# Subject: Use c = 14 for the energy error bars

Hi Nokuthula,

For your 40,000-sweep run, I'd change the window factor from $c=5$ to $c=14$ if the energy may contain a weak slow mode like the one below.

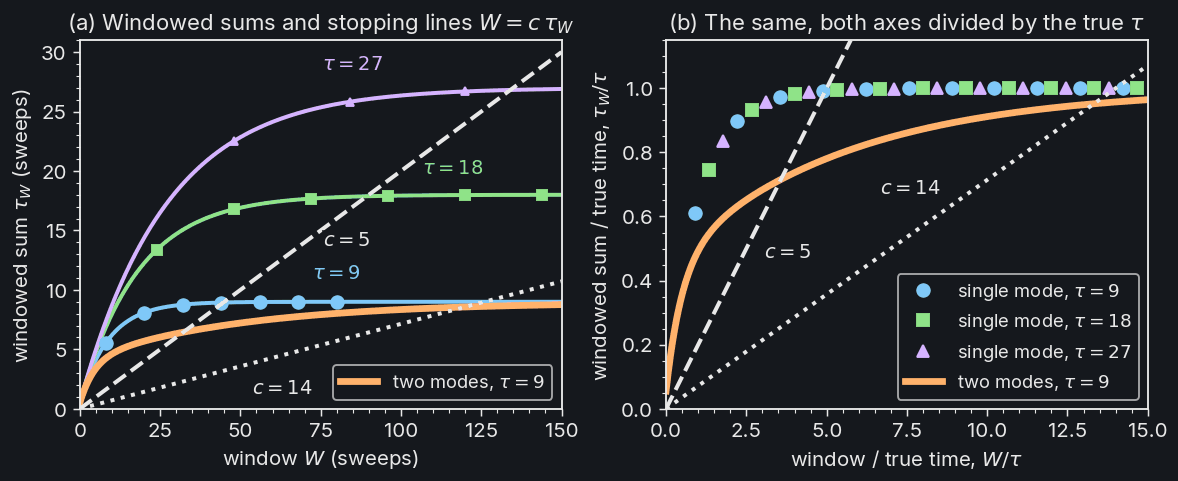

The windowed sum $\tau_W$ is ½ plus the autocorrelations up to lag $W$. The algorithm stops at the first $W\ge c\,\tau_W$, where a curve meets the straight line for your $c$. These curves use exact correlations of model processes, so they show truncation without sampling noise.

## What c = 5 assumes

In (b), the single-mode symbols fall on one curve, and the dashed line meets it on the plateau. One factor therefore serves all three correlation times.

Now follow the orange curve, which mixes a fast and a slow mode. Its dashed crossing comes while it is still climbing. Drop from that crossing in (a) to the window axis: the sum stops before even one decay time of the slow mode, about 50 sweeps. That mode alone would get a long enough window. The fast mode lowers the total $\tau$, and the window shrinks with it.

The error bar of the mean scales as $\sqrt{\tau}$. Take the square root of the crossing's height in (b): your error bar would be about 15% too short. A longer run won't fix this at fixed $c=5$.

## What c = 14 costs

Repeat the reading at the dotted line and the shortfall is only 2–3%. The price is noise: in simulated runs of your length, the scatter of the estimated $\tau$ grew from 0.40 to 0.93 sweeps. The total rms error still fell, from 2.57 to 1.03.

Please run both factors. A rise in $\tau$ well beyond the noise points to a slow mode; no rise doesn't rule one out. And 14 suits this mixture and run length, so a slower mode would need a larger factor.

Best,
Mateus